Dear Clara,

For a uniform two-component Fermi gas with contact interactions, pressure and energy are tied by

$$P=\frac{2}{3}\frac{E}{V}+\frac{\hbar^2 C}{12\pi m a},\tag{1}$$

and for the same gas in a harmonic trap

$$E=2\langle V_{\rm trap}\rangle-\frac{\hbar^2 I}{8\pi m a}.\tag{2}$$

Below are two derivations, the assumptions of each, and the dimer limit of $^6$Li$_2$, where the binding energy drops out of $P$ but stays in $E$.

## Conventions

All atoms have mass $m$. Atoms of opposite spin interact in the $s$ wave with scattering length $a$; atoms of equal spin do not interact. Energies are counted from separated atoms at rest, so a bound pair has negative internal energy. $E$ is the total energy, which in the trap includes $\langle V_{\rm trap}\rangle$.

Let $\psi$ be an energy eigenfunction, normalised to one over the positions of all atoms. For spin-up atom $i$ and spin-down atom $j$, let $\mathbf r$ be their separation and $\mathbf R$ their midpoint. In the zero-range model,

$$\psi\to A_{ij}(\mathbf R,\text{rest})\left(\frac1r-\frac1a\right)\qquad(r\to0),\tag{3}$$

up to terms that vanish with $r$. Here "rest" means the positions of the other atoms. The integrated contact is

$$I=16\pi^2\sum_{i,j}\int|A_{ij}|^2\,d^3R\,d(\text{rest}),\tag{4}$$

and $C=I/V$ is the contact density. In a thermal state, $E$, $I$ and $\langle V_{\rm trap}\rangle$ are averages over eigenstates with weights $p_n$.

## Route 1: change the scattering length, then count dimensions

**The adiabatic relation.** Take two eigenfunctions $\psi_1,\psi_2$ in the same box or trap, with scattering lengths $a_1,a_2$ and energies $E_1,E_2$. Cut out a small sphere $r<\varepsilon$ around each coincidence of opposite spins. Outside the spheres both functions obey the Schrödinger equation without interaction. For one pair the kinetic energy operator is

$$-\frac{\hbar^2}{m}\nabla_r^2-\frac{\hbar^2}{4m}\nabla_R^2 .$$

Multiply the equation for $\psi_1$ by $\psi_2^*$, subtract the conjugate equation for $\psi_2$ times $\psi_1$, and integrate. The external potential cancels. Green's theorem leaves the surfaces of the small spheres, because $\psi$ vanishes on the box walls or far out in the trap. The outward normal of the integration region points towards $r=0$, so

$$(E_1-E_2)\langle\psi_2|\psi_1\rangle=\frac{\hbar^2}{m}\sum_{i,j}\int d^3R\,d(\text{rest})\oint_{r=\varepsilon}\left(\psi_2^*\partial_r\psi_1-\psi_1\partial_r\psi_2^*\right)r^2d\Omega .$$

Insert (3). The terms in $1/r^3$ cancel, and the bracket becomes

$$A_{ij,2}^*A_{ij,1}\,\frac{1}{r^2}\left(\frac1{a_2}-\frac1{a_1}\right).$$

The surface integral supplies $4\pi r^2$, and the terms left out of (3) drop out as $\varepsilon\to0$. Hence

$$(E_1-E_2)\langle\psi_2|\psi_1\rangle=\frac{4\pi\hbar^2}{m}\left(\frac1{a_2}-\frac1{a_1}\right)\sum_{i,j}\int A_{ij,2}^*A_{ij,1}\,d^3R\,d(\text{rest}).$$

Now let $a_2\to a_1$ along one level. The overlap tends to one, and with (4)

$$\frac{\partial E_n}{\partial(1/a)}=-\frac{\hbar^2I_n}{4\pi m}.\tag{5}$$

**The uniform gas.** Put the atoms in a cube of side $L$, with $V=L^3$. Measure every length in units of $L$. The Schrödinger equation then contains the energy as $mL^2E_n/\hbar^2$, and condition (3) contains the scattering length as $L/a$. No other parameter is left, so

$$E_n=\frac{\hbar^2}{mL^2}\,f_n\!\left(\frac La\right).$$

Differentiation gives

$$L\frac{\partial E_n}{\partial L}=-2E_n+\frac1a\frac{\partial E_n}{\partial(1/a)}=-2E_n-\frac{\hbar^2I_n}{4\pi ma}.\tag{6}$$

The pressure follows from the free energy $F=-k_BT\ln\sum_n e^{-E_n/k_BT}$ at fixed temperature and atom numbers:

$$P=-\frac{\partial F}{\partial V}=-\sum_np_n\frac{\partial E_n}{\partial V}=-\frac1{3V}\sum_np_n\,L\frac{\partial E_n}{\partial L}.$$

Insert (6), average, and write $C=I/V$. The result is (1).

**The trapped gas.** Let the trap frequencies be $\omega_i=\lambda_i\omega$ with fixed ratios $\lambda_i$. The length unit is now $a_{\rm ho}=\sqrt{\hbar/m\omega}$, and the same argument gives

$$E_n=\hbar\omega\,g_n\!\left(\frac{a_{\rm ho}}a\right).$$

Since $a_{\rm ho}\propto\omega^{-1/2}$,

$$\omega\frac{\partial E_n}{\partial\omega}=E_n-\frac1{2a}\frac{\partial E_n}{\partial(1/a)}=E_n+\frac{\hbar^2I_n}{8\pi ma}.\tag{7}$$

The left side is also a trap energy. At fixed $a$, two eigenfunctions with slightly different $\omega$ obey the same condition (3), so the surface terms of the Green argument vanish and the difference of the trap potentials remains. This is the Hellmann–Feynman theorem. As $V_{\rm trap}\propto\omega^2$, it gives $\omega\,\partial E_n/\partial\omega=2\langle V_{\rm trap}\rangle_n$. Equation (7) then becomes, after averaging, equation (2).

## Route 2: balance the forces, then solve the pair problem

This route keeps $a$, $L$ and $\omega$ fixed. It starts from an ordinary potential $U(r)$ of range $b$ between opposite spins and lets $b\to0$ at fixed $a$. The Hamiltonian is $H=T+\sum U(r_{ij})+\sum W$, where $T$ is the kinetic energy and $W$ the external potential that confines each atom.

**The force balance.** Let $G=\tfrac12\sum(\mathbf x\cdot\mathbf p+\mathbf p\cdot\mathbf x)$, summed over all atoms. Its rate of change is

$$\frac{i}{\hbar}[H,G]=2T-\sum\mathbf x\cdot\nabla W-\sum_{i,j}r_{ij}U'(r_{ij}).$$

In a stationary state its mean is zero. Eliminate $\langle T\rangle$ with $E=\langle T\rangle+\langle\sum U\rangle+\langle\sum W\rangle$:

$$2E=\Big\langle\sum(\mathbf x\cdot\nabla W+2W)\Big\rangle+K,\qquad K=\Big\langle\sum_{i,j}(2U+rU')\Big\rangle.\tag{8}$$

**The interaction term.** For $r$ much smaller than the other lengths of the state, the $s$-wave part of $\psi$ is $A_{ij}\,u(r)/r$. Here $u$ solves the pair equation at zero energy,

$$-\frac{\hbar^2}{m}u''+Uu=0,\qquad u(0)=0,\qquad u=1-\frac ra\quad(r\ge b).\tag{9}$$

This matches (3) outside the range, so $A_{ij}$ has the same meaning as before. By (4),

$$K=\frac{I}{16\pi^2}\int_0^{r_1}\frac{u^2}{r^2}(2U+rU')\,4\pi r^2dr=\frac{I}{4\pi}J,\qquad J=\int_0^{r_1}(2U+rU')u^2\,dr,$$

with any $r_1>b$. Integrate the term with $U'$ by parts. The boundary term $rUu^2$ vanishes at both ends, and

$$J=\int_0^{r_1}\left(Uu^2-2rUuu'\right)dr .$$

Replace $Uu$ by $\hbar^2u''/m$ from (9). The integrand is then a total derivative:

$$J=\frac{\hbar^2}{m}\int_0^{r_1}\left(uu''-2ru'u''\right)dr=\frac{\hbar^2}{m}\Big[uu'-ru'^2\Big]_0^{r_1}.$$

The lower limit gives zero. At the upper limit $u=1-r_1/a$ and $u'=-1/a$, so

$$J=\frac{\hbar^2}{m}\left[-\frac1a\left(1-\frac{r_1}a\right)-\frac{r_1}{a^2}\right]=-\frac{\hbar^2}{ma}.$$

Both $r_1$ and the shape of $U$ have dropped out. Therefore

$$K=-\frac{\hbar^2I}{4\pi ma}.\tag{10}$$

Two corrections vanish with $b$. If the pair has relative energy $\hbar^2k^2/m$, then $Uu=\hbar^2(u''+k^2u)/m$, and $J$ integrated up to the edge of the potential gains

$$\frac{\hbar^2k^2}{m}\left(2\int_0^{b}u^2dr-b\,u(b)^2\right).$$

For bounded $u$ this is of order $\hbar^2k^2b/m$, as is the change of the boundary values. A non-resonant partial wave $\ell\ge1$ has $|\psi|^2\propto r^{2\ell}$ near the pair. With $U$ of order $\hbar^2/mb^2$, it contributes at order $b^{2\ell+1}$.

**The uniform gas.** Let $W$ be a hard wall around the volume $V$. The gas presses on it with the normal force $P$ per area, so the mean of $\sum\nabla W$ per area is $P$ times the outward normal. Then

$$\Big\langle\sum\mathbf x\cdot\nabla W\Big\rangle=P\oint\mathbf x\cdot d\mathbf S=3PV,$$

by the divergence theorem. The mean of $W$ itself vanishes in the hard-wall limit. Equations (8) and (10) give

$$2E=3PV-\frac{\hbar^2I}{4\pi ma},$$

which is (1).

**The trapped gas.** A harmonic potential obeys $\mathbf x\cdot\nabla W=2W$. Equations (8) and (10) give

$$2E=4\langle V_{\rm trap}\rangle-\frac{\hbar^2I}{4\pi ma},$$

which is (2).

## One pair in a trap

A closed-form state lets you check the sign and the factor in (2). Put one atom of each spin in an isotropic trap. The centre of mass is a free oscillator, for which the energy equals twice the potential energy, so the relative motion must satisfy (2) by itself.

With $x=r/(\sqrt2\,a_{\rm ho})$ and $\psi\propto u/r$, the relative equation is

$$\frac{\hbar\omega}{2}\left(-\frac{d^2}{dx^2}+x^2\right)u=E_{\rm rel}u .$$

The decaying function $u=e^{x^2/2}\,\mathrm{erfc}(x)$ solves it with $E_{\rm rel}=-\hbar\omega/2$. Its slope at the origin is $-2/\sqrt\pi$ and $u(0)=1$, so $a=a_{\rm ho}\sqrt{\pi/2}$. The normalisation integral is $\int_0^\infty u^2dx=\ln2/\sqrt\pi$, and (4) gives

$$I=\frac{4\pi}{\sqrt2\,a_{\rm ho}}\,\frac{\sqrt\pi}{\ln2}.$$

In units of $\hbar\omega$, twice the relative trap energy is 0.2213 and the contact term $\hbar^2I/(8\pi ma)$ is 0.7213. Their difference is −0.5000, equal to $E_{\rm rel}/\hbar\omega$.

## The dimer limit of $^6$Li$_2$

Take $a>0$ and equal numbers of both spins. The model of this section puts every atom into a dimer in its internal ground state and treats the dimers as an ideal classical gas of density $n_d$.

**Binding energy and contact.** The internal wave function is

$$\phi(r)=\frac{1}{\sqrt{2\pi a}}\,\frac{e^{-r/a}}{r}.$$

It satisfies (3) with $|A|^2=1/(2\pi a)$. Its energy is $-E_b$ with $E_b=\hbar^2/(ma^2)$. One dimer therefore has the contact $16\pi^2/(2\pi a)=8\pi/a$, and the gas has $C=8\pi n_d/a$. Relation (5) agrees: the derivative of $-\hbar^2/(ma^2)$ with respect to $1/a$ is $-2\hbar^2/(ma)$, which equals $-\hbar^2(8\pi/a)/(4\pi m)$.

**Pressure.** The energy density is $E/V=n_d\left(\tfrac32k_BT-E_b\right)$. Equation (1) gives

$$P=n_dk_BT-\frac23n_dE_b+\frac{\hbar^2}{12\pi ma}\,\frac{8\pi n_d}{a}=n_dk_BT .$$

The last two terms cancel because the contact term equals $\tfrac23n_dE_b$. The free energy says the same: binding adds $-N_dE_b$ to $F$ for $N_d$ dimers, which does not depend on $V$.

**Numbers.** Use the atomic mass 6.015 amu, a dimer density of 10¹² cm$^{-3}$, a temperature of 2 × 10⁻⁶ K and an assumed scattering length of 50 nm. Then $E_b/k_B$ is 3.23 × 10⁻⁵ K and $k_BT/E_b$ is 0.0620. With the dimer thermal wavelength $\lambda_d=h/\sqrt{4\pi mk_BT}$, the degeneracy parameter $n_d\lambda_d^3$ is 0.0451, and $n_da^3$ is 1.25 × 10⁻⁴. The model's pressure is built up as follows.

| Term | Value in Pa |
|---|---|
| $\tfrac23E/V$, translation | 2.76 × 10⁻¹¹ |
| $\tfrac23E/V$, binding | −2.97 × 10⁻¹⁰ |
| $\hbar^2C/(12\pi ma)$ | 2.97 × 10⁻¹⁰ |
| Sum $P$ | 2.76 × 10⁻¹¹ |

If you left out the contact term, you would infer a pressure of −2.69 × 10⁻¹⁰ Pa, which has the wrong sign.

The sum $P$ stays level as $a$ changes, while the energy term and the contact term both shrink in magnitude with increasing $a$. The plot shows the two terms of (1) and their sum for the dimer gas, with the density held at 10¹² cm$^{-3}$ and the temperature at 2 × 10⁻⁶ K.

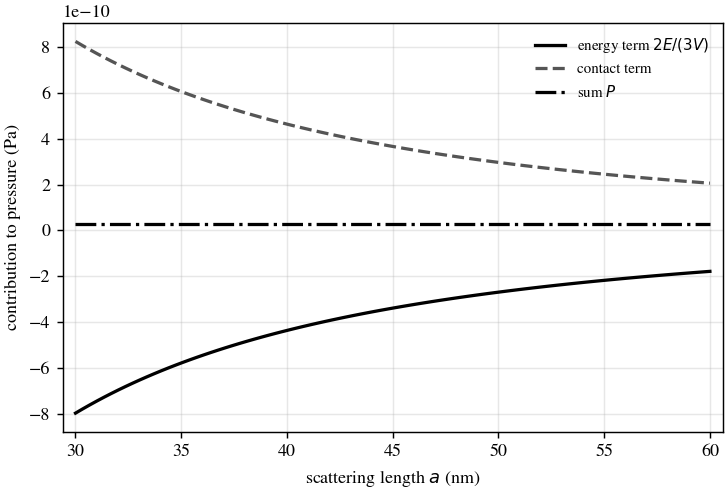

**Trap energy.** In a harmonic trap, equipartition gives each classical dimer $\langle V_{\rm trap}\rangle=\tfrac32k_BT$. Its contact is again $8\pi/a$, provided the trap does not alter $\phi$. Equation (2) then gives $3k_BT-E_b$ per dimer. The trap energy contains no binding energy, so here the contact term supplies it. For the numbers above, the energy per dimer divided by $k_B$ is −2.63 × 10⁻⁵ K.

## What each route assumes

**Both routes** need a zero-range limit in which $a$ is the sole length of the interaction. They also need close encounters of three or more atoms to add no term of their own, and thermal weights that are diagonal in energy. The trap result needs a harmonic potential, but the three frequencies may differ.

**Route 1** assumes that

- the levels can be followed smoothly as $a$, $L$ and $\omega$ change;
- condition (3) holds at every $a$ along the way;
- pressure is the volume derivative of the free energy, with the cube scaled at fixed shape.

It needs no potential inside the interaction range and no force on a wall.

**Route 2** assumes that

- the state is stationary at one fixed $a$;
- a finite-range potential has energies and pair amplitudes that converge to those of the zero-range model as $b\to0$;
- $u$ stays bounded inside the range, and no partial wave with $\ell\ge1$ is resonant;
- pressure is the normal force per area, uniform over a hard wall.

It uses neither the adiabatic relation (5) nor a scaling form of the levels. The two routes share definition (4) and meet in the same contact term: in the first it measures how a level responds to $1/a$, and in the second it comes from $K$, the mean of $2U+rU'$ summed over pairs.

Yours,
Martin